# Where a sidewall runs out of passivation

A dielectric trench is etched cold, with a weak supply of polymer. Film-forming species protect the sidewalls, and ions that stray from the vertical remove the film. The supply fades with depth. At the depth where it no longer covers the removal, the wall begins to widen: this is the onset of bowing,

$$
z_b=l\,\ln\!\left(\frac{\sqrt{2\pi}\,P_0}{Y\,G\,s}\right).
$$

Two routes lead to this depth. The first adds up ions by angle at one spot on the wall. The second follows the sideways spread of the whole ion stream and keeps a running account of film. Cover the text after each **Predict** and answer before reading on.

## The model and its conventions

The trench is long, with vertical walls at $x=0$ and $x=d$. Depth $z$ is measured downward from the mouth. We follow the wall at $x=0$; the other one behaves the same by symmetry.

- **Ions.** $G$ is the bottom-directed ion flux at the mouth: ions per horizontal area and time, uniform across the opening. Ions travel in straight lines and count at their first impact.
- **Angles.** Let $u$ be the horizontal distance an ion moves toward the wall at $x=0$ per unit of depth. Then $u=\tan\theta$, where $\theta$ is the angle from the vertical, projected onto the plane across the trench. The share of $G$ with slopes between $u$ and $u+du$ is $f(u)\,du$, with
$$
f(u)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-u^2/(2s^2)} .
$$
For small angles $u=\theta$ to first order, so $s$ is the rms projected angle in radians.
- **Film supply.** The wall receives $P(z)=P_0e^{-z/l}$ deposited units per wall area and time.
- **Film removal.** Each wall ion can remove $Y$ deposited units, whatever its angle. If $W(z)$ is the number of ions striking unit wall area per time, the removal capacity is $YW(z)$.
- **Onset.** Where $P>YW$, the wall stays covered. Where $P<YW$, the ions have capacity to spare, and the model lets it erode the dielectric sideways. The onset is the depth at which $P=YW$ on a wall that is still straight.

The temperature is uniform and steady, and $P_0$, $l$ and $Y$ are fixed parameters.

## Route 1: add up the ions at one spot

### Step 1. One slope at a time

Take ions of a single slope $u>0$ and a wall strip of height $\delta z$.

**Predict.** Through what horizontal width must these ions pass to land on the strip?

**Check.** Two parallel paths that meet the wall a height $\delta z$ apart are separated horizontally by $u\,\delta z$. Per unit length of trench, the strip therefore collects $G f(u)\,du\times u\,\delta z$ ions per time. Division by the strip's area per unit length, $\delta z$, gives

$$
dW=G\,u\,f(u)\,du .
$$

The factor $u$ expresses how obliquely the wall is struck: a vertical ion contributes nothing.

### Step 2. Which slopes can arrive?

**Predict.** A spot at depth $z$ looks up toward the mouth. What is the largest slope that can reach it?

**Check.** Trace the path backward. An ion of slope $u$ crossed the mouth plane at $x=uz$. It came through the opening if $0<uz<d$, so the slopes run from $0$ to $d/z$.

### Step 3. Do the integral

$$
W(z)=\frac{G}{\sqrt{2\pi}\,s}\int_0^{d/z}u\,e^{-u^2/(2s^2)}\,du .
$$

The integrand is the derivative of $-s^2e^{-u^2/(2s^2)}$. Inserting the limits gives

$$
W(z)=\frac{Gs}{\sqrt{2\pi}}\left[1-e^{-d^2/(2s^2z^2)}\right].
$$

**Predict.** What happens to the bracket when $z\ll d/s$?

**Check.** The exponent is then large and negative, and the bracket tends to 1. The opening admits nearly the whole Gaussian on the side that heads for the wall, and

$$
W=\frac{Gs}{\sqrt{2\pi}},
$$

independent of depth and of trench width.

### Step 4. Balance film against ions

**Predict.** One side of the balance falls with depth and the other is constant. How many crossings can there be?

**Check.** At most one. Setting $P=YW$,

$$
P_0e^{-z_b/l}=\frac{YGs}{\sqrt{2\pi}}
\quad\Longrightarrow\quad
e^{z_b/l}=\frac{\sqrt{2\pi}\,P_0}{YGs}.
$$

Call the right-hand side $\Lambda$. It is the ratio of supply to removal capacity at the top of the wall. Taking the logarithm gives

$$
z_b=l\ln\Lambda,\qquad \Lambda=\frac{\sqrt{2\pi}\,P_0}{YGs}.
$$

For $\Lambda>1$ this depth is positive. The wall above it has $P>YW$ and the wall below it has $P<YW$, so bowing starts there. For $\Lambda<1$ the wall is starved from the mouth down.

## Route 2: let the stream spread and keep a film account

This route uses neither the wall flux from Route 1 nor the integral over $u f(u)$.

### Step 1. Make the wall transparent

Imagine that ions pass freely through the plane $x=0$. Let $F(x,z)$ be the vertical ion flux at horizontal position $x$ and depth $z$. For $z\ll d/s$, the sideways spread $sz$ is much smaller than $d$, so near our wall the opening can be treated as reaching from $x=0$ to infinity.

**Predict.** All ions that enter at one position $x_0$ form a sharp line at the mouth. What do they look like at depth $z$?

**Check.** Each ion has moved sideways by $uz$ in proportion to its Gaussian slope. The line has become a Gaussian of rms width $sz$. With $\tau=s^2z^2/2$ its shape is

$$
K(y,\tau)=\frac{1}{\sqrt{4\pi\tau}}\,e^{-y^2/(4\tau)},\qquad y=x-x_0 .
$$

Adding all entry positions gives

$$
F(x,z)=G\int_0^\infty K(x-x_0,\tau)\,dx_0 .
$$

Direct differentiation shows that $\partial K/\partial\tau=\partial^2K/\partial y^2$. The sum $F$ obeys the same equation:

$$
\frac{\partial F}{\partial\tau}=\frac{\partial^2F}{\partial x^2}.
$$

This is the diffusion equation, with $\tau$ in the place of time multiplied by diffusivity. The ions themselves fly straight; the equation describes how their Gaussian slopes blur the edge of the stream.

### Step 2. Count the ions beyond the plane

Let $C(z)$ be the number of ions per time and trench length found at $x<0$ at depth $z$:

$$
C(z)=\int_{-\infty}^{0}F\,dx .
$$

**Predict.** What does $C(z)$ count when the real, solid wall is put back?

**Check.** Every ion started at $x>0$, and a straight path crosses the plane once at most. An ion found beyond the plane at depth $z$ is therefore one that the solid wall would have stopped somewhere between the mouth and $z$. So $C(z)$ is the total wall bombardment above depth $z$.

Now let the diffusion equation do the counting. The gradient of $F$ vanishes far to the left, so

$$
\frac{dC}{d\tau}=\int_{-\infty}^{0}\frac{\partial^2F}{\partial x^2}\,dx=\left.\frac{\partial F}{\partial x}\right|_{x=0}.
$$

**Predict.** How steep is the blurred edge at $x=0$?

**Check.** Since $\partial K/\partial x=-\partial K/\partial x_0$, the integral over $x_0$ leaves its end values, and $\partial F/\partial x=G\,K(x,\tau)$. At $x=0$ this is $G/\sqrt{4\pi\tau}$. With $C=0$ at the mouth,

$$
C=\int_0^\tau\frac{G}{\sqrt{4\pi\tau'}}\,d\tau'=G\sqrt{\frac{\tau}{\pi}}=\frac{Gsz}{\sqrt{2\pi}} .
$$

The factor $\sqrt{2\pi}$ has come from the height of a Gaussian at its centre.

### Step 3. Open a film account

Let $S(z)$ be all the film supplied between the mouth and $z$, minus all the film that the ions landing there could remove, per time and trench length:

$$
S(z)=\int_0^zP_0e^{-z'/l}\,dz'-Y\,C(z)
=P_0l\left(1-e^{-z/l}\right)-\frac{YGsz}{\sqrt{2\pi}} .
$$

**Predict.** Move down the wall strip by strip. What feature of $S$ marks the onset?

**Check.** A strip with a surplus of film raises $S$, and a strip with a deficit lowers it. The onset is the depth at which $S$ stops rising and starts to fall: its maximum.

### Step 4. Find the maximum without a derivative

With $\Lambda=\sqrt{2\pi}P_0/(YGs)$ as before, the account becomes

$$
S=\frac{YGsl}{\sqrt{2\pi}}\left[\Lambda-\Lambda e^{-z/l}-\frac{z}{l}\right].
$$

Measure depth from a shifted origin: $t=z/l-\ln\Lambda$. Then $\Lambda e^{-z/l}=e^{-t}$, and

$$
S=\frac{YGsl}{\sqrt{2\pi}}\left[\Lambda-\ln\Lambda-\left(e^{-t}+t\right)\right].
$$

**Predict.** Where is $e^{-t}+t$ smallest?

**Check.** The curve $e^{-t}$ is convex and lies above its tangent at $t=0$, which is $1-t$. Hence $e^{-t}+t\ge1$, with equality at $t=0$. By the same convexity, $e^{-t}+t$ falls for $t<0$ and rises for $t>0$. So $S$ rises until $t=0$ and falls afterward. The condition $t=0$ reads

$$
z_b=l\ln\Lambda=l\ln\!\left(\frac{\sqrt{2\pi}\,P_0}{YGs}\right),
$$

which is the onset depth of Route 1. It lies inside the trench wall when $\Lambda>1$ and the trench is deeper than $z_b$.

## What each route assumes

Both routes use the stated model: straight ion paths, a uniform flux at the mouth, Gaussian slopes, first impacts, a constant $Y$, an exponentially decaying supply and a straight initial wall. They differ in where these premises enter.

| Premise | Route 1: local sum | Route 2: spreading stream |
|---|---|---|
| Straight paths | Trace a wall spot back to the mouth | Ensure that an ion crosses the wall plane once at most |
| Gaussian slopes | Weight each slope in the integral for $W$ | Give the diffusion equation and the edge gradient |
| $z\ll d/s$ | Extends the slope integral over the whole half-Gaussian | Moves the far edge of the opening to infinity |
| Exponential supply | Gives one crossing of supply and removal | Gives the account one maximum |
| Constant $Y$ | Multiplies the local ion flux | Multiplies the cumulative ion count |

**Predict.** If the slopes were not Gaussian, which route could be repeated with the fewest changes?

**Check.** Route 1. Its expression $dW=Guf(u)\,du$ holds for any slope distribution $f$, and a new $f$ changes the integral. Route 2 would lose the diffusion equation on which its count rests.

## A weak-supply case

Take the given ratio $P_0/G=$ 0.1. The other parameters belong to a model trench and are assumed: $s=$ 0.02 rad, $Y=$ 2 deposited units per ion, $l=$ 500 nm and $d=$ 100 nm.

**Predict.** The supply is a small fraction of the ion flux. Is the wall starved at the mouth?

**Check.** The supply must be compared with what the wall ions can remove. Per bottom-directed ion that capacity is

$$
\frac{YW}{G}=\frac{Ys}{\sqrt{2\pi}},
$$

or 0.0160 deposited units. The supply at the top is larger by the factor $\Lambda=$ 6.27, so the upper wall is protected. The onset lies at

$$
z_b=l\ln\Lambda,
$$

which is 918 nm, or 9.18 trench widths below the mouth.

Step 4 of Route 1, the balance of film against ions, is plotted here against depth in the limit $z\ll d/s$, with $P_0/G=$ 0.1, $s=$ 0.02 rad, $Y=$ 2 and $l=$ 500 nm held fixed. On the logarithmic axis the supply falls along a straight line and crosses the constant removal capacity once, at $z_b$. Above that depth the wall has film to spare; below it, the ions have capacity to spare.

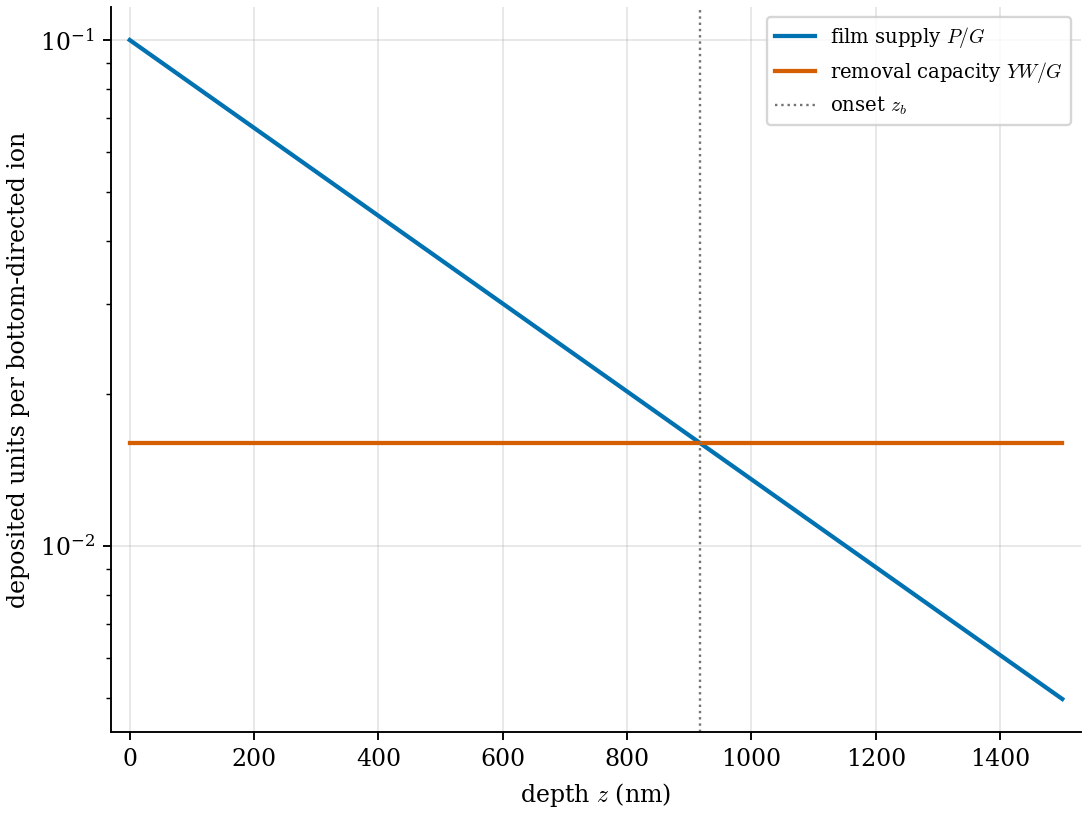

The depth scale for the width condition is $d/s=$ 5000 nm. At the onset, the term dropped from the bracket, $e^{-d^2/(2s^2z_b^2)}$, is 3.57 × 10⁻⁷.

### What if the trench is narrower?

Keep the bracket from Route 1. The balance becomes

$$
\frac{z}{l}+\ln\!\left[1-e^{-d^2/(2s^2z^2)}\right]=\ln\Lambda .
$$

**Predict.** Does a finite width move the onset up or down?

**Check.** Down. The bracket is less than 1, so its logarithm is negative, and $z/l$ must exceed $\ln\Lambda$. The opposite edge of the opening blocks the most oblique ions and spares some film. For a second assumed width of 50 nm, the balance is met at 931 nm, which is 13.8 nm deeper than $l\ln\Lambda$.

The same bracket explains why starvation produces a bow. The initial sideways attack follows the excess $YW-P$. It is negative at the mouth when $\Lambda>1$, positive in the starved region, and tends to zero at great depth, where both $W$ and $P$ vanish. A continuous excess of this form has its maximum at a finite depth, so the wall of a sufficiently deep trench first widens fastest partway down.

## Test your understanding

**1. Halve the polymer supply. How far does the onset move?**

Halving $P_0$ halves $\Lambda$, so $z_b$ decreases by $l\ln2$. In the model trench this is 347 nm, and the new onset is at 571 nm.

**2. What supply ratio places the onset at the mouth?**

Set $\Lambda=1$. Then $P_0/G=Ys/\sqrt{2\pi}$, which is 0.0160 here.

**3. How protected is the wall at a depth other than $z_b$?**

For $z\ll d/s$, the ratio of supply to removal capacity is

$$
\frac{P}{YW}=\Lambda e^{-z/l}=e^{(z_b-z)/l}.
$$

One decay length above the onset the supply is $e$ times the capacity; one decay length below, it is $1/e$ of it.

**4. An ion distribution is equally wide in both horizontal directions, and its rms polar angle is inserted for $s$ by mistake. What is the error?**

For small angles the squared polar angle is the sum of two squared projected angles, so its rms value is $\sqrt2\,s$. The mistake divides $\Lambda$ by $\sqrt2$ and places the onset too high by $\tfrac12l\ln2$, or 173 nm in the model trench.